Sachs theorem: the Hückel polynomial from edges and cycles

The Sachs theorem expresses each coefficient of the characteristic polynomial of a graph as a weighted count of the subgraphs that consist of separate edges and cycles. For the carbon skeleton of a conjugated molecule, the roots of this polynomial fix the Hückel orbital energies. The secular equation can therefore be written down by counting bonds and rings.

1. Premises and conventions

The graph. Represent each conjugated carbon centre by a vertex and each bond between two such centres by an edge. The resulting graph G has n vertices, labelled 1, …, n, and m edges. We take G to be simple: edges have no direction, no edge joins a vertex to itself, and two vertices share at most one edge. The degree d_i is the number of edges at vertex i.

The adjacency matrix A has A_ij = 1 if i and j are joined by an edge and A_ij = 0 otherwise. Because G is simple, A is symmetric and its diagonal is zero.

The Hückel model. We adopt four premises.

• Each centre carries one p orbital, and these orbitals are orthonormal.
• Every diagonal element of the one-electron Hamiltonian H has the same value α.
• An off-diagonal element equals β, with β < 0, for bonded centres and zero for all other pairs.
• Each molecular orbital holds at most two electrons, and the total π energy is the sum of the orbital energies of the electrons.

With I the n × n unit matrix, these premises give H = αI + βA. If Av = xv, then Hv = (α + βx)v, so each eigenvalue x of A gives an orbital energy

E = α + βx.   (1)

Since β is negative, a positive x belongs to a bonding orbital, which lies below α.

The polynomial. The eigenvalues of A are the roots of

P(G,x) = det(xI − A) = Σ_k a_k x^(n−k),   (2)

where k runs from 0 to n. With this sign convention the leading coefficient is a₀ = 1.

Cycles. A cycle of length ℓ ≥ 3 consists of ℓ distinct vertices v₁, …, v_ℓ and the ℓ edges that join v₁ to v₂, v₂ to v₃, and so on, and finally v_ℓ to v₁. A cycle is identified by its set of edges, so a different starting vertex or direction does not make a new cycle. By this definition the perimeter of two fused rings is a cycle, as is each of the two rings.

Sachs graphs. A Sachs graph s is a subgraph of G in which every connected component is either an isolated edge, with its two end vertices, or a cycle. Different components share no vertex. "Isolated" refers to s: two of its components may be joined in G by an edge that s does not contain.

We write c(s) for the number of components of s, edges and cycles together, and r(s) for the number of those components that are cycles. The set of all Sachs graphs with k vertices is S_k. Two Sachs graphs are distinct if their edge sets differ, even when they have the same shape or cover the same vertices. The set S₀ has one member, the empty graph, with c = r = 0.

2. The theorem

For every finite simple graph and for k = 0, …, n,

a_k = Σ_(s ∈ S_k) (−1)^c(s) 2^r(s).   (3)

A sum over an empty set is zero. In words, each isolated edge contributes a factor −1, each cycle contributes a factor −2, and the products of these factors are added over all Sachs graphs with k vertices.

3. Proof

Step 1. Expand the determinant and sort by powers of x.

The Leibniz formula for an n × n matrix M is

det M = Σ_σ sgn(σ) Π_i M_(i,σ(i)),   (4)

where σ runs over all permutations of 1, …, n, and sgn(σ) is +1 for an even and −1 for an odd permutation. Put M = xI − A. A vertex with σ(i) = i selects a diagonal element, which is x because A_ii = 0. A vertex with σ(i) ≠ i selects the element −A_(i,σ(i)), which does not contain x.

Suppose that σ moves k vertices and leaves the other n − k fixed. Its term in (4) is then sgn(σ) (−1)^k w(σ) x^(n−k), where

w(σ) = Π_(i moved) A_(i,σ(i)).

The identity permutation moves no vertex, and its empty product is w = 1. Comparison with (2) gives

a_k = Σ_(σ moves k vertices) (−1)^k sgn(σ) w(σ).   (5)

Step 2. Split each permutation into orbits.

Start from a moved vertex i and form the sequence i, σ(i), σ(σ(i)), and so on. There are finitely many vertices, so some vertex must recur. The first to recur is i itself, since otherwise two different vertices would have the same image under σ. The sequence therefore closes into a loop, which we call an orbit to distinguish it from a cycle of the graph.

Repeat the construction from a moved vertex that has not yet appeared, until none is left. This divides the k moved vertices into c disjoint orbits, and the division is fixed by σ. The orbit lengths ℓ₁, …, ℓ_c are each at least 2 and satisfy

ℓ₁ + ℓ₂ + … + ℓ_c = k.   (6)

Step 3. Find the sign.

Let (u v) denote the exchange of u and v. The orbit v₁ → v₂ → … → v_ℓ → v₁ is the product of ℓ − 1 exchanges,

(v₁ v_ℓ) … (v₁ v₃)(v₁ v₂),

with the rightmost acting first. Each exchange has sign −1, and signs multiply, so the orbit has sign (−1)^(ℓ−1). Multiplying over all orbits and using (6) gives

sgn(σ) = (−1)^(k−c).

The sign in (5) is thus (−1)^k (−1)^(k−c) = (−1)^c. Writing c(σ) for the number of orbits of moved vertices, we obtain

a_k = Σ_(σ moves k vertices) (−1)^c(σ) w(σ).   (7)

Step 4. Identify the terms that survive.

Each factor of w(σ) is 0 or 1. Hence w(σ) = 1 if every moved vertex is sent to one of its neighbours in G, and w(σ) = 0 otherwise. There are two kinds of orbit to consider.

An orbit of length 2, i → j → i, contributes A_ij A_ji = A_ij². This equals 1 when i and j are joined, and the orbit then marks that single edge.

An orbit of length ℓ ≥ 3 contributes the product of the ℓ matrix elements between its successive vertices. This equals 1 when all ℓ edges are present, and the orbit then marks a cycle of length ℓ in G.

Different orbits share no vertex. The edges and cycles marked by a surviving permutation σ therefore form a Sachs graph s with k vertices. Each orbit becomes one component, so c(σ) = c(s).

Step 5. Count the permutations that give the same Sachs graph.

Now fix s in S_k and construct every permutation that marks it. Such a permutation must leave the vertices outside s fixed, and it must have one orbit on each component of s.

On an isolated edge there is one possibility, the exchange of the two ends. On a cycle, a chosen vertex must go to one of its two neighbours along that cycle. Once this choice is made, each later vertex must go on to its other neighbour, because a step back would close an orbit of length 2. A cycle therefore allows two orbits, one for each direction of travel. They are different because, for ℓ ≥ 3, the two neighbours are different vertices.

The choices on separate components are independent. Thus s is marked by 2^r(s) permutations, and in particular every Sachs graph occurs.

Step 6. Collect the terms.

Group the nonzero terms of (7) by the Sachs graph that they mark. By Step 4, each term in the group of s equals (−1)^c(s). By Step 5, the group has 2^r(s) terms. It contributes (−1)^c(s) 2^r(s), and summing over S_k gives (3). This completes the proof.

Range of validity. The proof used a finite, symmetric matrix with zero diagonal and entries 0 or 1. Equation (3) therefore holds for any finite simple graph, connected or not. The Hückel premises enter when the roots are converted into energies by (1).

4. The first coefficients

One vertex. Every component of a Sachs graph has at least two vertices, so S₁ is empty and

a₁ = 0.   (8)

Two vertices. The members of S₂ are the m edges, each with c = 1 and r = 0, so

a₂ = −m.   (9)

Three vertices. Two components would need at least four vertices, so each member of S₃ is a triangle, with c = 1 and r = 1. If G contains t triangles,

a₃ = −2t.   (10)

Four vertices. A member of S₄ is either a pair of edges without a common vertex, of weight (−1)² = +1, or a cycle of length 4, of weight −2. There are m(m − 1)/2 pairs of edges altogether. Two distinct edges of a simple graph share at most one vertex, so the number of pairs that touch is

b = Σ_i d_i(d_i − 1)/2.

If G contains q cycles of length 4, it follows that

a₄ = m(m − 1)/2 − b − 2q.   (11)

5. An independent check by closed walks

Let T_k be the trace of A^k, which equals the sum of the kth powers of the eigenvalues. Newton's identities relate these sums to the coefficients of (2):

k a_k = −(T_k + a₁T_(k−1) + … + a_(k−1)T₁).   (12)

Writing out the matrix product shows that T_k counts the walks of k steps along edges that return to their starting vertex. Different starting vertices and different orders of steps count separately.

No walk closes after one step, so T₁ = 0. A closed walk of two steps goes along an edge and back, starting at either end, so T₂ = 2m. A closed walk of three steps goes round a triangle, with three starting vertices and two directions, so T₃ = 6t.

A closed walk of four steps can use one edge, in 2 ways, a touching pair of edges, in 4 ways, or a cycle of length 4, in 8 ways. Hence T₄ = 2m + 4b + 8q. Inserting these traces into (12) in turn gives

a₁ = −T₁ = 0,
a₂ = −T₂/2 = −m,
a₃ = −T₃/3 = −2t,
a₄ = −(T₄ + a₂T₂)/4 = (m² − m)/2 − b − 2q,

in agreement with (8) to (11).

6. Two consequences

Alternant skeletons. Call G alternant if it has no cycle of odd length. Every component of a Sachs graph then has an even number of vertices, so S_k is empty and a_k = 0 for every odd k. The remaining powers of x in (2) all have the parity of n, which gives

P(G,−x) = (−1)^n P(G,x).   (13)

The nonzero roots therefore occur in pairs x and −x of equal multiplicity. By (1), the orbital energies lie symmetrically about α.

A single ring. Let G be the cycle C_n. Its Sachs graphs are the sets of edges without common vertices, together with the whole ring. The ring covers all n vertices, so it cannot be combined with another component.

To count the edge sets, first take an open chain of N edges numbered in order. A choice of j mutually non-touching edges is an increasing list of j numbers with gaps of at least 2. Subtracting 0, 1, …, j − 1 from the successive entries turns it, reversibly, into an arbitrary choice of j different numbers from 1, …, N − j + 1. There are binom(N − j + 1, j) such choices, where binom denotes the binomial coefficient.

Now single out one edge of the ring. A set that omits it takes j edges from a chain of n − 1 edges. A set that contains it must omit its two neighbours, and takes j − 1 further edges from a chain of n − 3. The number of sets of j separate edges is therefore

p_j = binom(n − j, j) + binom(n − j − 1, j − 1)   (14)

for 1 ≤ j ≤ n/2, with p₀ = 1. Each such set has 2j vertices and weight (−1)^j, while the whole ring has weight −2. Equation (3) becomes

P(C_n,x) = Σ_(0 ≤ j ≤ n/2) (−1)^j p_j x^(n−2j) − 2.   (15)

7. Numerical illustration: benzene

The benzene skeleton is C₆, with n = m = 6. Label its edges e₁, …, e₆ in order round the ring. Its single cycle has even length, so a₁ = a₃ = a₅ = 0.

For k = 2, the six edges each have weight −1, giving a₂ = −6.

For k = 4, there are three pairs of opposite edges,

{e₁,e₄}, {e₂,e₅}, {e₃,e₆},

and six pairs separated by one edge,

{e₁,e₃}, {e₂,e₄}, {e₃,e₅}, {e₄,e₆}, {e₅,e₁}, {e₆,e₂}.

Each pair has weight +1, so a₄ = 9. Equation (11), with b = 6 and q = 0, gives the same value, 15 − 6 = 9.

For k = 6, there are the two sets {e₁,e₃,e₅} and {e₂,e₄,e₆}, which are the double bonds of the two Kekulé structures. Each has c = 3 and r = 0, hence weight −1. The whole ring has c = 1 and r = 1, hence weight −2. Together they give a₆ = −1 − 1 − 2 = −4.

The counts 6, 9 and 2 of edge sets agree with p₁, p₂ and p₃ from (14). The polynomial is

P(C₆,x) = x⁶ − 6x⁴ + 9x² − 4.   (16)

Since x⁶ − 6x⁴ + 9x² = (x³ − 3x)², it factorises as a difference of squares:

P(C₆,x) = (x³ − 3x − 2)(x³ − 3x + 2) = (x − 2)(x + 1)²(x + 2)(x − 1)².

The roots are 2, 1, 1, −1, −1 and −2, paired as (13) requires. To convert them into energies, take an assumed model value β = −2.5 eV; the energies that follow belong to this model. In the ground state the six π electrons fill the three lowest orbitals:

• x = 2: one orbital, two electrons, E − α = −5 eV
• x = 1: two orbitals, four electrons, E − α = −2.50 eV
• x = −1: two orbitals, empty, E − α = 2.50 eV
• x = −2: one orbital, empty, E − α = 5 eV

The gap between the highest occupied and the lowest empty level is 2|β| = 5 eV. The total π energy is

E_π = 2(α + 2β) + 4(α + β) = 6α + 8β,

so E_π − 6α = −20 eV.

To measure the effect of the one Sachs graph that contains a cycle, define a reference polynomial Q by leaving its term −2 out of (16):

Q(x) = x⁶ − 6x⁴ + 9x² − 2 = (x³ − 3x)² − 2.

The substitution x = 2 cos θ gives x³ − 3x = 2 cos 3θ, and hence Q = 4 cos² 3θ − 2 = 2 cos 6θ. The six roots are therefore x = 2 cos[(2j − 1)π/12] for j = 1, …, 6. The three positive ones are 1.932, 1.414 and 0.5176.

Converting these roots by (1) and placing two electrons in each level gives the reference energy E_ref = 6α + 7.727 β. The difference is

E_π − E_ref = 0.273 β = −0.681 eV.

Relative to this reference, the cycle term in the Sachs sum lowers the π energy of the benzene model by 0.681 eV.

Which levels does the cycle term move to produce this lowering? The plot shows P(C₆,x) and Q(x) against x = (E − α)/β: the term −2 shifts the curve of Q down until its maxima just touch zero, so the roots 1.414 and 0.5176 merge into the double root x = 1, while the root 1.932 moves out to 2. Since β < 0, the lowest and the highest occupied levels of the reference fall in energy, and together they outweigh the rise of the middle one.

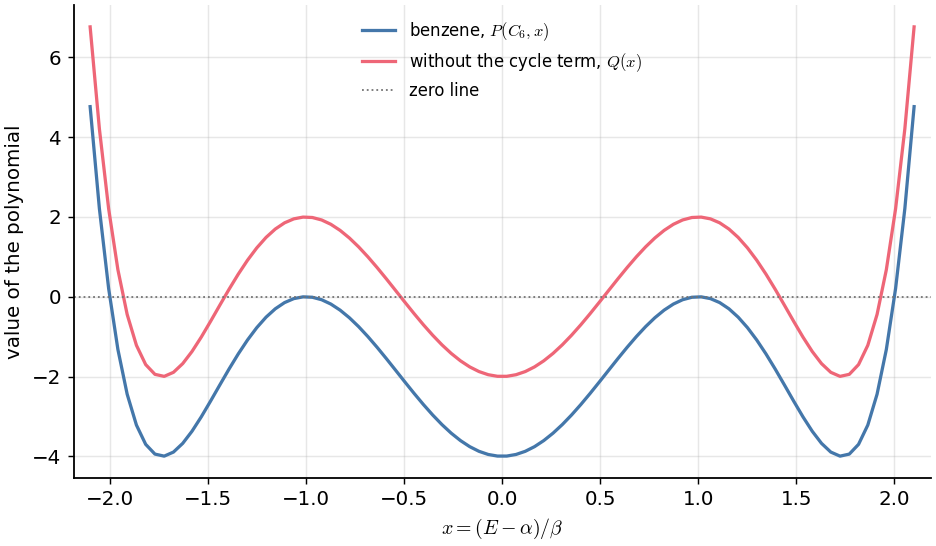

